Zassenhaus theorem and its scales in class m-3mF

I fix a three-dimensional lattice L and a finite point group P ⊂ GL(3,Z). A space group consists of maps r → gr + τ(g) + ℓ, with g ∈ P, ℓ ∈ L and

τ(gg′) = τ(g) + gτ(g′) mod L.

An origin shift v adds (g − 1)v to τ(g). The classes of τ form H = H¹(P, R³/L). Averaging over P gives Hᵏ(P, R³) = 0 for k > 0, so the long exact sequence of 0 → L → R³ → R³/L → 0 yields H ≅ H²(P, L).

The linear part of an affine equivalence preserves L and normalises P. Hence affine types are the orbits on H of the normaliser N of P in GL(3,Z). Reversing all three basis vectors changes handedness but not P, so I can keep right-handed bases; crystallographic (oriented) types are then the orbits of N's determinant +1 part.

Dimensional analysis and counting

In lattice coordinates no length appears, so the count is independent of the cubic lattice constant a. For m-3mF I take

e₁ = (a/2)(1,−1,0), e₂ = (a/2)(0,1,−1), e₃ = (a/2)(−1,−1,0), w = e₁ + e₃.

P is generated by −1 and the reflections sᵢ normal to eᵢ. I place the origin so that τ(−1) = 0. Since −1 is central, 2τ(g) ∈ L.

Modulo 2L, sᵢ² = 1 requires 2τ(sᵢ) = pᵢeᵢ + cᵢw, with coefficients modulo 2. The relations (s₁s₂)³ = (s₂s₃)³ = 1 force c₁ = c₂ = c₃ = c; (s₁s₃)² = 1 adds nothing. The remaining shifts, 2v = Σnᵢeᵢ, add (n₂, n₁ + n₃, n₂) to (p₁, p₂, p₃). Sixteen solutions thus form four classes, labelled by c and d = p₁ + p₃: H ≅ Z₂ × Z₂.

N preserves the cubic metric, so N = P, which acts trivially on H. Both counts give four types:

(c,d) = (0,0): Fm-3m (rock-salt structure)
(c,d) = (1,0): Fm-3c
(c,d) = (0,1): Fd-3m (spinel structure)
(c,d) = (1,1): Fd-3c

For c = 1, p₁ = 0, s₁ carries the glide vector t_c = (0,0,a/2) ≡ w/2 mod L. For p₁ = 1, p₃ = 0, the reflection −s₁s₃ carries t_d = e₁/2.

Restricting τ to a grid L/m leaves one type for odd m, because 2H = 0, and all four for even m. Parity decides, however large m becomes.

Resolving the glide vectors

As a model I put Gaussians exp(−|r − ℓ|²/2σ²) on L. Let V be one minus the normalised overlap of this density with its copy shifted by t. Gaussian integration and Poisson summation give

V = 1 − Σ exp(−|ℓ + t|²/4σ²) / Σ exp(−|ℓ|²/4σ²)
= Σ (1 − cos G·t) exp(−G²σ²) / Σ exp(−G²σ²),

where G runs over 2π/a times integer triples, all even or all odd. For either glide vector the single parameter is ε = σ/a.

Small ε: t_c has six nearest lattice points at distance a/2, and t_d two at a/√8, so

V_c ≈ 1 − 6 exp(−1/(16ε²)), V_d ≈ 1 − 2 exp(−1/(32ε²)).

Large ε: with y = exp(−4π²ε²), the denominator is 1 + 8y³ + 6y⁴ + …. On the shells {111} and {200}, 1 − cos G·t sums to 16 and 0 for t_c, and to 8 and 8 for t_d. Therefore

V_c ≈ 16y³(1 − 8y³), V_d ≈ 8y³(1 + y).

Crossovers

I define them by V = 1/2. The small-ε forms give ε_c ≈ 1/√(16 ln 12) = 0.159 and ε_d ≈ 1/√(32 ln 4) = 0.150; the full sums give 0.161 and 0.146.

With NaCl's compiled a = 5.64 Å (300 K; Wikipedia) as the model's scale, the glide lengths are 2.82 Å and 1.99 Å. The crossover widths are 0.910 Å and 0.825 Å: the shorter d glide blurs out first.

V_d falls away from 1 before V_c does as the Gaussians widen, reaching 1/2 at ε = 0.146 against 0.161. I plot both full sums against ε = σ/a, so the curves hold for any lattice constant. The small-ε forms, drawn alongside, locate both crossovers closely, although the one for V_c drops well below its full sum at larger widths.

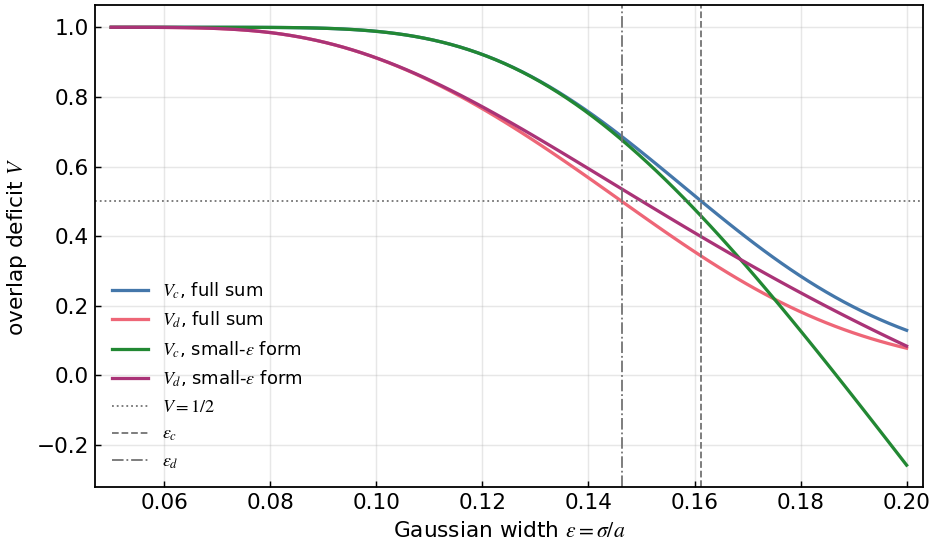

